\section*{Field shift by charge trapped at the internal interface of a two-layer gate stack}

Charge trapped where two gate insulators meet raises the field in one of them and lowers it in the other. I want both changes, with their signs, for a stack whose total voltage is held. The setting I have in mind is an InGaAs channel covered first by Al$_2$O$_3$ and then by HfO$_2$, with a metal gate on top.

\subsection*{Premises and signs}

I put the $x$ axis normal to the layers. Layer 1 fills $0<x<t_1$ and layer 2 fills $t_1<x<t_1+t_2$. The semiconductor lies at $x<0$ and the metal at $x>t_1+t_2$. A field is positive when it points from layer 1 to layer 2, that is, from the semiconductor towards the gate.

My premises are these.
\begin{enumerate}
\item The layers are flat and laterally uniform, so the field has an $x$ component alone and depends on $x$ alone.
\item Each layer is a linear dielectric with a constant absolute permittivity, $\varepsilon_1$ or $\varepsilon_2$. Both are positive, and trapping does not change them.
\item The trapped charge is a uniform sheet at $x=t_1$ with charge $Q$ per area. $Q$ carries its sign, so trapped electrons mean $Q<0$.
\item I compare static states, so the field derives from a potential, $E=-d\phi/dx$, and $\phi$ is continuous.
\item The potential drop across the two layers is the same before and after trapping.
\end{enumerate}

For the last premise I define the stack voltage in the direction of positive field:
\begin{equation}
V=\phi(0)-\phi(t_1+t_2).
\label{eq:V}
\end{equation}
When the metal surface is at a higher potential than the semiconductor surface, $V$ is negative. This $V$ is the electrostatic drop across the insulators. It contains neither the band bending in the semiconductor nor the contact potential of the gate.

\subsection*{Two conditions for two fields}

I first take layers that hold no charge besides the sheet. Gauss's law inside a layer then reads $d(\varepsilon E)/dx=0$. Since $\varepsilon$ is constant within a layer, so is the field. I call the two values $E_1$ and $E_2$.

Next I draw a flat box of area $A$ around the interface, with one face just inside each layer. The outward flux of the displacement is $\varepsilon_2E_2A$ through the face in layer 2 and $-\varepsilon_1E_1A$ through the face in layer 1. The side walls contribute nothing, because the field is parallel to them. The enclosed charge is $QA$, so
\begin{equation}
\varepsilon_2E_2-\varepsilon_1E_1=Q .
\label{eq:gauss}
\end{equation}

The second condition comes from integrating $E=-d\phi/dx$ across the stack. Each field is constant in its layer and the potential is continuous at the interface, hence
\begin{equation}
E_1t_1+E_2t_2=V .
\label{eq:loop}
\end{equation}

\subsection*{Solving for the fields}

From \eqref{eq:gauss} I have
\begin{equation}
E_2=\frac{Q+\varepsilon_1E_1}{\varepsilon_2}.
\label{eq:E2fromE1}
\end{equation}
I insert this in \eqref{eq:loop} and multiply by $\varepsilon_2$:
\begin{equation}
\varepsilon_2t_1E_1+t_2Q+\varepsilon_1t_2E_1=\varepsilon_2V .
\end{equation}
The factor of $E_1$ is
\begin{equation}
D=\varepsilon_2t_1+\varepsilon_1t_2 ,
\label{eq:D}
\end{equation}
which is positive, so I may divide by it:
\begin{equation}
E_1=\frac{\varepsilon_2V-Qt_2}{D}.
\label{eq:E1}
\end{equation}
Putting this back into \eqref{eq:E2fromE1} gives
\begin{equation}
E_2=\frac{QD+\varepsilon_1\varepsilon_2V-\varepsilon_1t_2Q}{\varepsilon_2D}
=\frac{\varepsilon_1V+Qt_1}{D},
\label{eq:E2}
\end{equation}
because $D-\varepsilon_1t_2=\varepsilon_2t_1$.

\subsection*{The field shift}

Without the sheet, \eqref{eq:E1} and \eqref{eq:E2} give $\varepsilon_2V/D$ and $\varepsilon_1V/D$. I subtract these at the same $V$ and obtain the result:
\begin{equation}
\Delta E_1=-\frac{Qt_2}{\varepsilon_2t_1+\varepsilon_1t_2},\qquad
\Delta E_2=+\frac{Qt_1}{\varepsilon_2t_1+\varepsilon_1t_2}.
\label{eq:shift}
\end{equation}

The voltage has dropped out, so the same charge produces the same shift at every held value of $V$. The thickness in each numerator belongs to the other layer. The ratio of the two shifts is
\begin{equation}
\frac{\Delta E_1}{\Delta E_2}=-\frac{t_2}{t_1},
\end{equation}
in which the permittivities cancel. This is the held voltage in another form: $t_1\Delta E_1+t_2\Delta E_2=0$. The thinner layer therefore takes the larger field change, whichever material it is made of.

I can also test the signs by reversing the axis and exchanging the labels 1 and 2. The first formula then says that the field in layer 2, counted along the reversed axis, changes by $-Qt_1/D$. Counted along the original axis this is $+Qt_1/D$, which is the second formula.

\subsection*{A second route: the interface potential}

I repeat the calculation with the potential of the interface as the unknown. Let $C_1=\varepsilon_1/t_1$ and $C_2=\varepsilon_2/t_2$ be the layer capacitances per area. Both outer potentials are held while the interface potential changes by $\Delta\phi_i$. The fields then change by
\begin{equation}
\Delta E_1=-\frac{\Delta\phi_i}{t_1},\qquad
\Delta E_2=+\frac{\Delta\phi_i}{t_2}.
\label{eq:node}
\end{equation}
The change of \eqref{eq:gauss} becomes $(C_1+C_2)\Delta\phi_i=Q$, so
\begin{equation}
\Delta\phi_i=\frac{Q}{C_1+C_2}=\frac{Qt_1t_2}{D}.
\label{eq:phi}
\end{equation}
With \eqref{eq:node} this returns \eqref{eq:shift}. To the trapped charge the two layers are capacitors in parallel, since each connects the interface to a held potential.

The charges on the two sides follow as well. A Gauss box from the field-free interior of the semiconductor into layer 1 gives the semiconductor charge per area, $\varepsilon_1E_1$. A box from layer 2 into the field-free metal gives the gate charge per area, $-\varepsilon_2E_2$. Their changes are
\begin{equation}
\Delta\sigma_{\rm s}=-Q\,\frac{C_1}{C_1+C_2},\qquad
\Delta\sigma_{\rm g}=-Q\,\frac{C_2}{C_1+C_2}.
\label{eq:image}
\end{equation}
They add up to $-Q$. The trapped sheet is compensated from both sides, in proportion to the two capacitances.

\subsection*{Other charge in the layers}

So far the layers held no further charge. Suppose now that they contain a density $\rho_0(x)$ which trapping leaves unchanged. Let $e(x)$ be the field with the sheet minus the field without it, at the same $V$. Subtracting Gauss's law for the two states removes $\rho_0$, and subtracting the two voltage conditions removes $V$. What remains is
\begin{equation}
\frac{d(\varepsilon e)}{dx}=Q\,\delta(x-t_1),\qquad
\int_0^{t_1+t_2}e\,dx=0 .
\end{equation}
So $e$ is constant in each layer and obeys \eqref{eq:gauss} and \eqref{eq:loop} with $V=0$. Its two values are those of \eqref{eq:shift}. The total fields depend on $\rho_0$; the shift does not.

\subsection*{Trapped electrons under positive gate bias}

I return to layers without other charge and take $V<0$ and $Q<0$. With magnitudes written out, \eqref{eq:E1} and \eqref{eq:E2} become
\begin{equation}
E_1=-\frac{\varepsilon_2|V|-|Q|t_2}{D},\qquad
E_2=-\frac{\varepsilon_1|V|+|Q|t_1}{D}.
\label{eq:signs}
\end{equation}
Both fields start out pointing towards the semiconductor. Trapped electrons weaken the field in layer 1 until it vanishes at $|Q|=\varepsilon_2|V|/t_2$. They strengthen the field in layer 2 in proportion to $|Q|$.

If $\varepsilon_2>\varepsilon_1$, layer 1 carries the stronger field at first. The two fields become equal when the numerators in \eqref{eq:signs} agree, which happens at
\begin{equation}
|Q|_{\rm eq}=\frac{(\varepsilon_2-\varepsilon_1)|V|}{t_1+t_2}.
\label{eq:Qeq}
\end{equation}
At this charge both fields have the magnitude $|V|/(t_1+t_2)$. With more trapped electrons than that, layer 2 carries the stronger field, at least up to the point where $E_1$ vanishes, because $|E_1|$ falls and $|E_2|$ grows up to there.

\subsection*{Charge spread into layer 2}

I now relax the third premise and let the trapped charge occupy a region of layer 2. Let $y=x-t_1$ be the distance from the interface, $\rho(y)$ the trapped density, $Q\neq0$ its integral over the layer, and
\begin{equation}
d=\frac1Q\int_0^{t_2}y\,\rho(y)\,dy
\end{equation}
its centroid. With $q(y)=\int_0^y\rho(y')\,dy'$, Gauss's law gives the change of field in layer 2 as
\begin{equation}
\Delta E_2(y)=\frac{\varepsilon_1\Delta E_1+q(y)}{\varepsilon_2}.
\label{eq:spreadE2}
\end{equation}
For the voltage condition I need the integral of $q$. Integrating by parts with the factor $y-t_2$, which vanishes at the upper limit while $q$ vanishes at the lower one, I find
\begin{equation}
\int_0^{t_2}q(y)\,dy=\int_0^{t_2}(t_2-y)\rho(y)\,dy=Q(t_2-d).
\end{equation}
The condition $t_1\Delta E_1+\int_0^{t_2}\Delta E_2\,dy=0$, multiplied by $\varepsilon_2$, becomes $D\,\Delta E_1+Q(t_2-d)=0$. Therefore
\begin{equation}
\Delta E_1=-\frac{Q(t_2-d)}{D}.
\label{eq:spread1}
\end{equation}
At the gate end of layer 2 the whole charge has been passed, $q=Q$, and \eqref{eq:spreadE2} gives
\begin{equation}
\Delta E_2(t_2)=\frac{Q}{D}\left(t_1+\frac{\varepsilon_1}{\varepsilon_2}d\right).
\label{eq:spread2}
\end{equation}
Both expressions depend on the profile through $Q$ and $d$ alone, and both return to \eqref{eq:shift} at $d=0$. The shift in layer 1 is reduced by the fraction $d/t_2$.

\subsection*{Holding the gate voltage instead}

The fifth premise holds the drop across the insulators. If the gate voltage is held instead, the semiconductor surface potential $\psi=\phi(0)$, measured from the field-free interior, can move. I keep the sheet at the interface and treat $Q$ to first order.

With a constant contact potential, the potential of the metal surface is fixed, so \eqref{eq:V} gives $\Delta V=\Delta\psi$. Let the semiconductor charge per area depend on $\psi$ with slope $-C_{\rm s}$, where $C_{\rm s}>0$ is the differential capacitance per area at the bias point. Since this charge equals $\varepsilon_1E_1$, I now have three conditions:
\begin{equation}
\varepsilon_1\Delta E_1=-C_{\rm s}\Delta\psi,\quad
t_1\Delta E_1+t_2\Delta E_2=\Delta\psi,\quad
\varepsilon_2\Delta E_2-\varepsilon_1\Delta E_1=Q .
\end{equation}
The first one eliminates $\Delta\psi$ from the second:
\begin{equation}
\left(t_1+\frac{\varepsilon_1}{C_{\rm s}}\right)\Delta E_1+t_2\Delta E_2=0 .
\end{equation}
This is the earlier condition with $t_1$ replaced by $t_1'=t_1+\varepsilon_1/C_{\rm s}$. The solution is therefore
\begin{equation}
\Delta E_1=-\frac{Qt_2}{\varepsilon_2t_1'+\varepsilon_1t_2},\qquad
\Delta E_2=+\frac{Qt_1'}{\varepsilon_2t_1'+\varepsilon_1t_2}.
\label{eq:gate}
\end{equation}
The semiconductor acts as an added thickness $\varepsilon_1/C_{\rm s}$ of layer 1. Compared with \eqref{eq:shift}, the shift in layer 1 is smaller in magnitude and the shift in layer 2 is larger. For $C_{\rm s}\to\infty$ the surface potential is pinned and \eqref{eq:shift} returns.

\subsection*{Numerical illustration: electrons at the Al$_2$O$_3$/HfO$_2$ interface on InGaAs}

I take a model stack in which layer 1 stands for Al$_2$O$_3$, next to the InGaAs, and layer 2 for HfO$_2$, next to the gate. The thicknesses are $t_1=$ 2 nm and $t_2=$ 4 nm. For the relative permittivities I use the assumed values 9 for layer 1 and 20 for layer 2, so the fields below are those of the model. The metal surface is held 1.5 V above the semiconductor surface, which means $V=$ −1.5 V. The interface traps 5 × 10¹² electrons per cm$^2$, and the layers hold no other charge.

The sheet charge is $Q=$ −0.00801 C/m$^2$. Equations \eqref{eq:E1}, \eqref{eq:E2} and \eqref{eq:shift} then give these fields, all in V/nm:

\begin{center}
\begin{tabular}{lccc}
Layer & before trapping & shift & after trapping\\
\hline
1 (Al$_2$O$_3$) & −0.395 & 0.0476 & −0.347\\
2 (HfO$_2$) & −0.178 & −0.0238 & −0.201
\end{tabular}
\end{center}

The shift in layer 1 is positive and opposes the field there, so the magnitude falls. The shift in layer 2 is negative and adds to the field. By \eqref{eq:phi} the interface potential changes by −0.0952 V, which is the voltage that layer 1 gives up and layer 2 takes over.

Relative to its initial field, layer 1 loses 12.1 per cent and layer 2 gains 13.4 per cent. Layer 1 still carries the stronger field. By \eqref{eq:Qeq} the two fields would become equal at 1.52 × 10¹³ trapped electrons per cm$^2$.

The fields $E_1$ and $E_2$ after trapping are plotted against the number of trapped electrons per area, with $V=$ −1.5 V, $t_1=$ 2 nm, $t_2=$ 4 nm and the relative permittivities 9 and 20 held fixed. The two lines meet at the marked density, beyond which layer 2 carries the stronger field. $E_1$ passes through zero at 4.14 × 10¹³ electrons per cm$^2$ and then points towards the gate, while $E_2$ becomes steadily more negative.

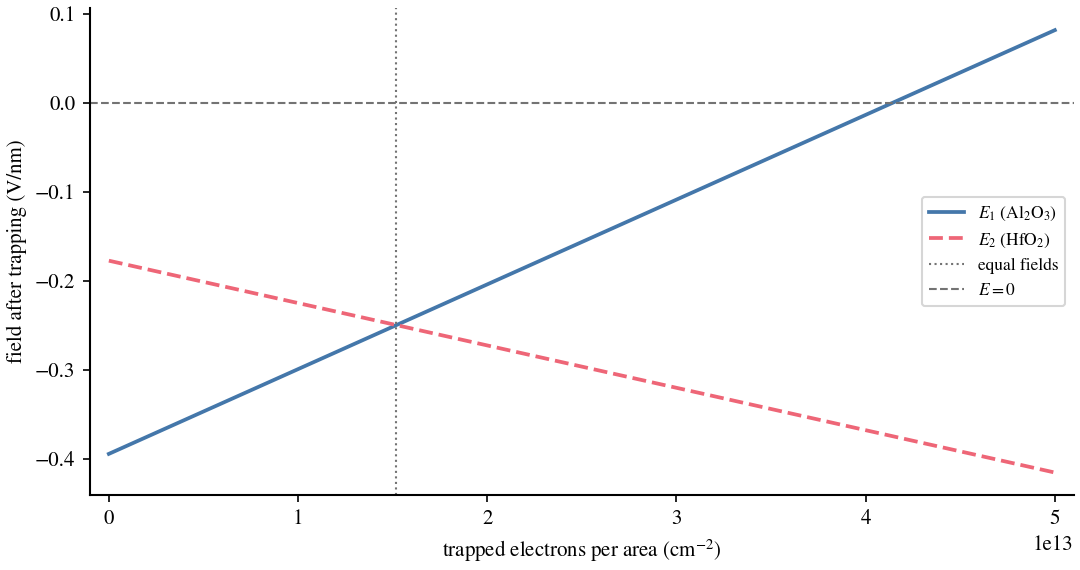

If the same charge sits in layer 2 with an assumed centroid 0.5 nm from the interface, \eqref{eq:spread1} lowers the shift in layer 1 to 0.0417 V/nm, a reduction by 12.5 per cent. At the gate end of layer 2, \eqref{eq:spread2} gives a shift of −0.0265 V/nm.